Plasma simulations save computing time by merging several electrons of similar velocity into fewer, heavier ones. Suppose a cluster with mean velocity $\mathbf u$ is replaced by two particles of equal weight. Conserving momentum and kinetic energy forces their velocities to be $\mathbf u\pm s\,\mathbf n$, where $s$ is the root-mean-square deviation of the cluster's velocities from $\mathbf u$. The unit vector $\mathbf n$ may point anywhere. The figure shows what turning it does to an illustrative cluster of six weighted electrons, whose velocities all lie close to $\mathbf u$.

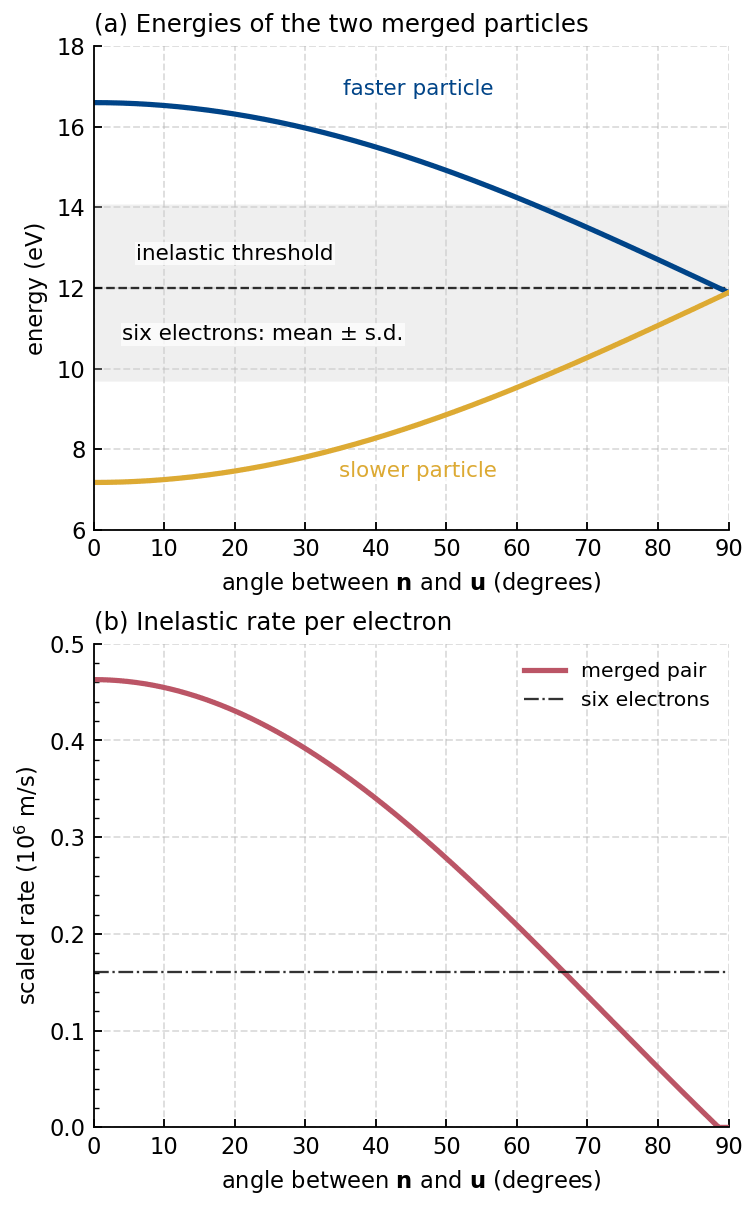

How much of this cluster's energy is random motion, the part that would remain for an observer drifting along with it? No curve shows it, but panel (a) lets us estimate it. Call the drift energy $E_{\rm d}=\tfrac12mu^2$ and the random energy $E_{\rm r}=\tfrac12ms^2$, both per electron of mass $m$. Squaring the two velocities gives

$$E_\pm=E_{\rm d}+E_{\rm r}\pm2\sqrt{E_{\rm d}E_{\rm r}}\,\cos\theta ,$$

with $\theta$ the angle on the horizontal axis.

At the right edge the cosine vanishes and the curves meet at the mean energy, $\bar E=E_{\rm d}+E_{\rm r}$. At the left edge they are separated by $G=4\sqrt{E_{\rm d}E_{\rm r}}$. Exchanging $E_{\rm d}$ and $E_{\rm r}$ would leave both curves unchanged, so they cannot tell us which is larger. The cluster itself does: its velocities are similar, so drift dominates. Then $E_{\rm d}\approx\bar E$, and

$$E_{\rm r}\approx\frac{G^2}{16\,\bar E}.$$

Read $G$ and $\bar E$ from the panel and put them in. The result is about half an electronvolt, some 4% of the mean energy, so replacing $E_{\rm d}$ by $\bar E$ cost little accuracy.

So little random energy can open so wide a gap because it enters through a product with the drift energy, under a square root. A small velocity added along a large one changes the kinetic energy in proportion to the small velocity; added across it, only in proportion to its square. Turning $\mathbf n$ moves the pair from the first case to the second without altering its total momentum or energy.

Panel (b) shows the consequence for a model collision process whose cross section rises linearly from zero at 12 eV. With $\mathbf n$ along the drift, the pair reacts almost three times as fast as the original six electrons. With $\mathbf n$ across it, both particles sit just below the threshold and the process stops.

One natural choice of direction keeps the cluster's own energy spread: find the angle at which the two curves in (a) reach the edges of the grey band. Then go down to the same angle in (b). The red curve is still above the dash-dotted line there, by about a fifth of the line's height. A matching mean and spread do not fix how much of the distribution lies beyond a threshold, or how far.